Dry thickness of a spun resist film: the Meyerhofer law

A resist solution on a spinning wafer loses volume in two ways. Radial outflow removes solvent and solids together, while evaporation removes solvent and leaves the solids behind. The dry thickness is the volume of solids per area that the outflow has not carried off by the time the solvent is gone. Problems 1 to 4 set up the two loss rates, and Problem 5 obtains the Meyerhofer law from them. Problems 6 to 8 compare the law with the full solution of the same equations. Problems 9 and 10 apply it to a dilute resist for extreme ultraviolet (EUV) lithography.

Model and conventions

The wafer is a flat horizontal disk turning at a constant angular speed ω, in radians per second. A speed of n revolutions per minute (rpm) means that the wafer turns through 2πn radians each minute. The distance from the axis is r and the height above the wafer is z. The liquid film has thickness h and starts at time t = 0 with a uniform thickness h₀.

"Solids" means all non-volatile components of the solution. Their volume fraction is φ, with starting value φ₀. The dynamic viscosity η depends on φ, and η₀ = η(φ₀). The solvent loss rate e is the volume of liquid solvent that evaporates per area and time, so it has the unit of a velocity. The exponential function is written exp.

The results rest on five premises.

P1. The solution is Newtonian and incompressible, and its temperature is constant. Solvent and solids have the same density ρ and their volumes add, so mass fractions and volume fractions are equal.

P2. The film is thin, h ≪ r, and its Reynolds number Re = ρωh²/η is small. The liquid turns with the wafer, and the centrifugal force is the one inertial term kept. The wafer edge is left out.

P3. The liquid does not slip on the wafer. Its free surface is at uniform pressure and carries no shear stress.

P4. The composition is uniform through the film. With D the diffusion coefficient of the solids in the solution, this is the limit of a small Péclet number Pe = eh/D, the ratio of the diffusion time h²/D to the evaporation time h/e.

P5. The rate e stays constant until the solvent is gone. The dry film contains neither solvent nor voids.

Problem 1. The outflow

Find the radial velocity u(z) in a flat film, and the volume q that flows outward per time and per length of circumference.

Solution. In a flat film the pressure does not depend on r. By P2 the viscous force per volume then balances the centrifugal force per volume:

η ∂²u/∂z² = −ρω²r.

P3 gives u = 0 at z = 0 and ∂u/∂z = 0 at z = h. One integration, with the surface condition, gives ∂u/∂z = (ρω²r/η)(h − z). A second, with the wafer condition, gives

u = (ρω²r/η)(hz − z²/2).

The integral of hz − z²/2 from 0 to h is h³/2 − h³/6 = h³/3, so

q = ρω²r h³/(3η).   (1)

Problem 2. Thinning of a uniform film

Let e be independent of r. Show that a uniform film stays uniform and find its thinning rate. Does outflow without evaporation lead to a finite final thickness?

Solution. The volume balance of a ring of radius r is

∂h/∂t = −(1/r) ∂(rq)/∂r − e.

For uniform h and η, equation (1) makes rq proportional to r², and (1/r) ∂(rq)/∂r = 2ρω²h³/(3η). This contains no r. Every ring thins at the same rate, so the film stays uniform and obeys

dh/dt = −Kh³ − e,   K = 2ρω²/(3η).   (2)

We call Kh³ the flow thinning rate. It counts the whole solution, solvent and solids together.

For e = 0 the composition does not change and K is constant. Equation (2) becomes (1/2) d(1/h²)/dt = K, with the solution

h = (1/h₀² + 2Kt)^(−1/2).

Once 2Kh₀²t ≫ 1 this approaches (2Kt)^(−1/2), which is independent of h₀ and tends to zero. Outflow therefore erases the memory of the starting thickness, but it sets no finite final thickness.

Problem 3. Evaporation and spin speed

Let the gas above the wafer, of kinematic viscosity ν_g, be in the steady laminar von Kármán flow over a rotating disk. At a height x above the film surface its axial velocity is

v = (ν_g ω)^(1/2) H(ζ),   ζ = x (ω/ν_g)^(1/2).

The function H contains no parameter, vanishes at ζ = 0 and tends to a negative constant at large ζ. The solvent vapor has diffusion coefficient D_g and is dilute enough to leave this flow unchanged. Its mass concentration c has a fixed value c_s at the film surface and vanishes far away. Find how e depends on ω.

Solution. Neither v nor the boundary values depend on r, so we seek c as a function of x. The steady balance of convection and diffusion is v dc/dx = D_g d²c/dx². With the Schmidt number Sc = ν_g/D_g it becomes

d²c/dζ² = Sc H(ζ) dc/dζ.

Let G(ζ) be the integral of H from 0 to ζ. Then dc/dζ is proportional to exp(Sc G). Since c falls by c_s between the surface and infinity,

dc/dζ = −(c_s/J) exp(Sc G),   J = ∫ exp(Sc G) dζ, taken from 0 to ∞.

The integral J converges because G decreases linearly at large ζ. It depends on Sc and contains no ω. At the surface G = 0, so the mass flux −D_g dc/dx there equals D_g c_s (ω/ν_g)^(1/2)/J. Division by the liquid density turns it into a volume flux:

e = C ω^(1/2),   C = D_g c_s/(ρ J ν_g^(1/2)).   (3)

This rate is independent of r, as Problem 2 required, and a fixed c_s makes it constant in time, as P5 requires.

Problem 4. The balance of solids

Let S = φh be the volume of solids per area. Find dS/dt and dφ/dt, and express the dry thickness h_f through S.

Solution. By P4 the outflow carries liquid of composition φ, and evaporation carries no solids. Hence

dS/dt = −φKh³.   (4)

The product rule gives h dφ/dt = dS/dt − φ dh/dt. Inserting (2) and (4), the right side is −φKh³ + φKh³ + φe, so

dφ/dt = φe/h.   (5)

Outflow lowers S, and evaporation raises φ. Drying ends at φ = 1, where h = S. By P5 the dry thickness h_f is the value of S at that moment.

Problem 5. The Meyerhofer law

The flow thinning rate falls as h³, while e is constant. Replace the process by two stages. In the first the film thins by outflow, with evaporation omitted. When the flow thinning rate has fallen to e, the outflow stops, and in the second stage the film thins by evaporation. Find the dry thickness of this two-stage model, called h_M, and its dependence on ω.

Solution. During the first stage φ = φ₀ and η = η₀, so K has the value K₀ = 2ρω²/(3η₀). The switch occurs at the crossover thickness h_c for which K₀h_c³ = e:

h_c = (3η₀e/(2ρω²))^(1/3).   (6)

We require h₀ > h_c, so that the first stage exists. At the switch the film holds the volume φ₀h_c of solids per area. The second stage removes none of it, and the dry thickness is

h_M = φ₀ (3η₀e/(2ρω²))^(1/3).   (7)

This is the dilute form of the Meyerhofer law, and the name means equation (7) throughout this text. It contains neither h₀ nor r. With e from (3), the ratio e/ω² equals C ω^(−3/2), and its cube root gives

h_M = φ₀ (3η₀C/(2ρ))^(1/3) ω^(−1/2).   (8)

The exponent −1/2 is the sum of −2/3 from the centrifugal force and +1/6 from the faster evaporation at higher speed. Halving the thickness of a given solution takes four times the speed.

Problem 6. Outflow and evaporation together

Drop the switch and let both losses act at all times. Write the viscosity as η = η₀ g(φ), where g is a positive continuous function with g(φ₀) = 1. Solve (4) and (5) for the dry thickness.

Solution. By (5), φ rises steadily, so it can replace time as the independent variable. With h = S/φ and K = K₀/g, the two equations read

dS/dt = −K₀S³/(gφ²),   dφ/dt = eφ²/S.

Divide the first by the second and use K₀/e = 1/h_c³:

dS/dφ = −S⁴/(h_c³ g φ⁴).

The variables separate, since this says d(1/S³)/dφ = 3/(h_c³ g φ⁴). Starting from S = φ₀h₀,

1/S³ = 1/(φ₀h₀)³ + (3/h_c³) ∫ dp/(p⁴ g(p)),   (9)

where the integration variable p runs from φ₀ to φ. Now set φ = 1 and S = h_f, and multiply by h_M³ = φ₀³h_c³. The result is

h_f = h_M [A + (h_c/h₀)³]^(−1/3),   (10)

A = 3φ₀³ ∫ dp/(p⁴ g(p)), taken from φ₀ to 1.   (11)

The full solution is thus the Meyerhofer thickness times a factor. The viscosity law enters this factor through A, and the starting thickness enters through (h_c/h₀)³. By a "thick start" we mean the limit h_c/h₀ → 0 at fixed φ₀, in which the term containing h₀ vanishes.

Problem 7. Constant viscosity

Take g = 1. For a thick start, compare h_f with h_M and follow the solids through the crossover. Then find an upper bound on the drying time.

Solution. Equation (11) gives A = 1 − φ₀³, so

h_f = h_M (1 − φ₀³)^(−1/3).

For small φ₀ this thick-start result exceeds the Meyerhofer law by the fraction φ₀³/3, to leading order.

For a thick start, (9) becomes h_c³/S³ = 1/φ₀³ − 1/φ³. Solving for S, and using S/φ = h for the second form, we get

S = h_M [1 − (φ₀/φ)³]^(−1/3) = φ₀ (h³ + h_c³)^(1/3).

For φ₀ < 2^(−1/3), the film reaches h = h_c before it is dry, and there it holds S = 2^(1/3) h_M. Evaporation before the crossover has already raised φ by the factor 2^(1/3) = 1.26. Outflow after the crossover then lowers S from 2^(1/3) h_M to h_f, which tends to h_M as φ₀ → 0. The two-stage model omits both effects, and in the dilute limit they cancel.

The plot compares the solids per area S in the full solution with those in the two-stage model, for constant viscosity, a thick start and small φ₀. As the film thins from right to left, both curves first follow S = φ₀h and finally level off at h_M. They differ most at the crossover h = h_c, where the full solution lies higher by the factor 1.26.

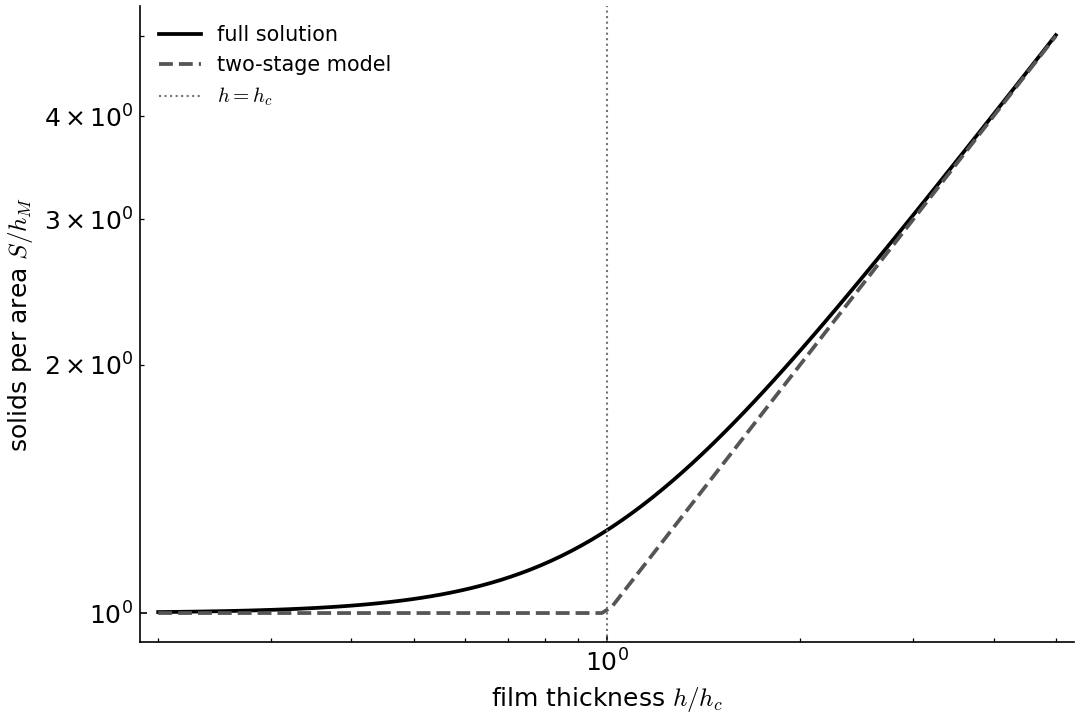

For φ₀ < 1/5, the first form of S shows that at φ = 5φ₀ it exceeds h_M by 0.27 percent.

By (2) the drying time t_d is the integral of dh/(K₀h³ + e) from h_f to h₀. Put s = h/h_c. The integrand is positive, so widening the range to run from 0 to ∞ gives an upper bound:

t_d < (h_c/e) ∫ ds/(1 + s³) = (2π/(3√3)) h_c/e.   (12)

Under (3), h_c varies as ω^(−1/2) and e as ω^(1/2), so this bound varies as 1/ω.

Problem 8. A viscosity that rises during drying

Let g increase with φ, and take a thick start. Does the exponent −1/2 survive, and on which side of h_f does h_M lie? Then take the model law η = η_s exp(kφ), where η_s is the solvent viscosity and k is a positive constant. Find A, and find the response of h_M to small changes of the process parameters.

Solution. For a thick start h_f = A^(−1/3) h_M. By (11), A contains neither ω nor e. For a given solution h_f is therefore a fixed multiple of h_M, and it varies as ω^(−1/2) whatever the function g is. An increasing g has g ≥ 1 over the range of integration, so A ≤ 1 − φ₀³ < 1 and h_f > h_M. The thickening liquid flows off more slowly and leaves more solids on the wafer.

The substitution y = φ₀/p turns (11) into the integral of 3y²/g from φ₀ to 1. For φ₀ < 1/2, the weight 3y² integrates to 7/8 between y = 1/2 and y = 1, and to less than 1/8 over the rest. Most of A thus comes from solids fractions between φ₀ and 2φ₀.

For the model law, g(p) = exp[k(p − φ₀)], and

A = 3 ∫ y² exp[−kφ₀(1/y − 1)] dy, taken from φ₀ to 1.   (13)

Insert η₀ = η_s exp(kφ₀) into (8), treat C as independent of φ₀, and take the logarithmic differential at fixed ρ and k. To first order,

δh_M/h_M = (1 + kφ₀/3) δφ₀/φ₀ − (1/2) δω/ω + (1/3) δC/C + (1/3) δη_s/η_s.   (14)

The term kφ₀/3 arises because a richer solution is more viscous and reaches its crossover at a larger thickness.

Problem 9. A chemically amplified EUV resist

A model resist contains polymer, photoacid generator and quencher, counted together as solids, at 1.0, 1.5 or 2.0 percent. The following round values are assumed parameters, and all results below belong to this model:

density: ρ = 1000 kg/m³
solvent viscosity: η_s = 1 mPa s
viscosity coefficient: k = 15
solvent loss rate: e = 0.3 µm/s at n₁ = 1500 rpm, scaled to other speeds by (3)
starting thickness: h₀ = 20 µm
diffusion coefficient in the liquid: D = 100 µm²/s

(a) Find h_M at n₁ and compare it with the full solution.
(b) Find the thickness range covered between 1000 and 3000 rpm.
(c) Evaluate the numbers Re and Pe that enter P2 and P4, and the bound (12).

Solution. (a) The angular speed is ω = 157 rad/s. For the middle solution, η₀ = η_s exp(kφ₀) = 1.25 mPa s. Equation (6) gives h_c = 2.84 µm, and multiplication by φ₀ gives h_M = 42.6 nm. The table lists all three solutions, with A from a numerical integration of (13) and h_f from (10).

φ₀ (%) | η₀ (mPa s) | h_c (µm) | h_M (nm) | A | h_f (nm)
1.0 | 1.16 | 2.77 | 27.7 | 0.933 | 28.3
1.5 | 1.25 | 2.84 | 42.6 | 0.905 | 44.0
2.0 | 1.35 | 2.91 | 58.2 | 0.878 | 60.7

The crossover lies at a few micrometers, and the small solids fraction brings the dry film down to tens of nanometers. Doubling φ₀ multiplies h_M by 2.10, more than a doubling because η₀ rises as well.

The full solution exceeds the Meyerhofer law by 2.2 percent for the leanest solution and by 4.3 percent for the richest. The excess comes from the rise of viscosity during drying. For the richest solution 1 − A is 0.12, against 8 × 10⁻⁶ at constant viscosity, while the starting term (h_c/h₀)³ is 0.0031.

(b) By (8), each h_M at n₁ is multiplied by (n₁/n)^(1/2). The values of h_M in nm are:

φ₀ (%) | 1000 rpm | 1500 rpm | 3000 rpm
1.0 | 33.9 | 27.7 | 19.6
1.5 | 52.1 | 42.6 | 30.1
2.0 | 71.3 | 58.2 | 41.1

The speed range changes the thickness of one solution by a factor of 1.73. Speed and solids fraction together cover 19.6 to 71.3 nm.

(c) Both Re and Pe fall during spinning, because h falls and η rises while e and D stay constant. Their largest values occur at the start, for the highest speed and the leanest solution. There Re = 0.11 and Pe = 0.085. At the crossover thickness of the same run, evaluated with η₀, they are Re = 0.0010 and Pe = 0.0083, both below one hundredth.

For the middle solution at n₁, h_c/e = 9.46 s. With the viscosity held at η₀, equation (12) bounds the drying time by 11.4 s.

Problem 10. Setting a target thickness

The model resist of Problem 9 is to give a dry film of thickness h_t = 35 nm.

(a) Find the speed for the solution with 1.5 percent solids.
(b) Find the solids fraction if the speed is kept at n₁.
(c) At the Meyerhofer setting of (b), find the relative change of solids fraction, speed or evaporation coefficient C that shifts h_M by 0.2 nm.

Solution. (a) Let h_M and h_c stand for their values at n₁. Equation (8) gives

n = n₁ (h_M/h_t)² = 2218 rpm.

In the full solution both h_M and h_c scale as (n₁/n)^(1/2), while A is fixed. Equation (10) then reads (h_M/h_t)³ = A (n/n₁)^(3/2) + (h_c/h₀)³, so

n = n₁ ([(h_M/h_t)³ − (h_c/h₀)³]/A)^(2/3) = 2368 rpm.

The higher speed offsets the solids retained by the rising viscosity.

(b) Define the crossover thickness of the pure solvent, h_s = (3η_s e/(2ρω²))^(1/3) = 2.63 µm. Equation (7) becomes h_t = φ₀ h_s exp(kφ₀/3), or

(kφ₀/3) exp(kφ₀/3) = k h_t/(3h_s).

The principal branch W of the Lambert function satisfies W(a) exp(W(a)) = a, so

φ₀ = (3/k) W(k h_t/(3h_s)) = 1.25 percent.

Solving (10) and (13) numerically for the same target gives φ₀ = 1.22 percent.

(c) The relative shift of the thickness is 0.57 percent. In (14) the coefficient of δφ₀/φ₀ is 1 + kφ₀/3 = 1.06. Changing one parameter at a time, the film becomes thicker by 0.2 nm, to first order, for any of the following:

a rise of φ₀ by 0.54 percent of its own value,
a fall of the spin speed by 1.1 percent,
a rise of C by 1.7 percent.

By the Meyerhofer law, the model resist gives a film of 35 nm from 1.25 percent solids at 1500 rpm, and of these three parameters the solids fraction needs the tightest relative control.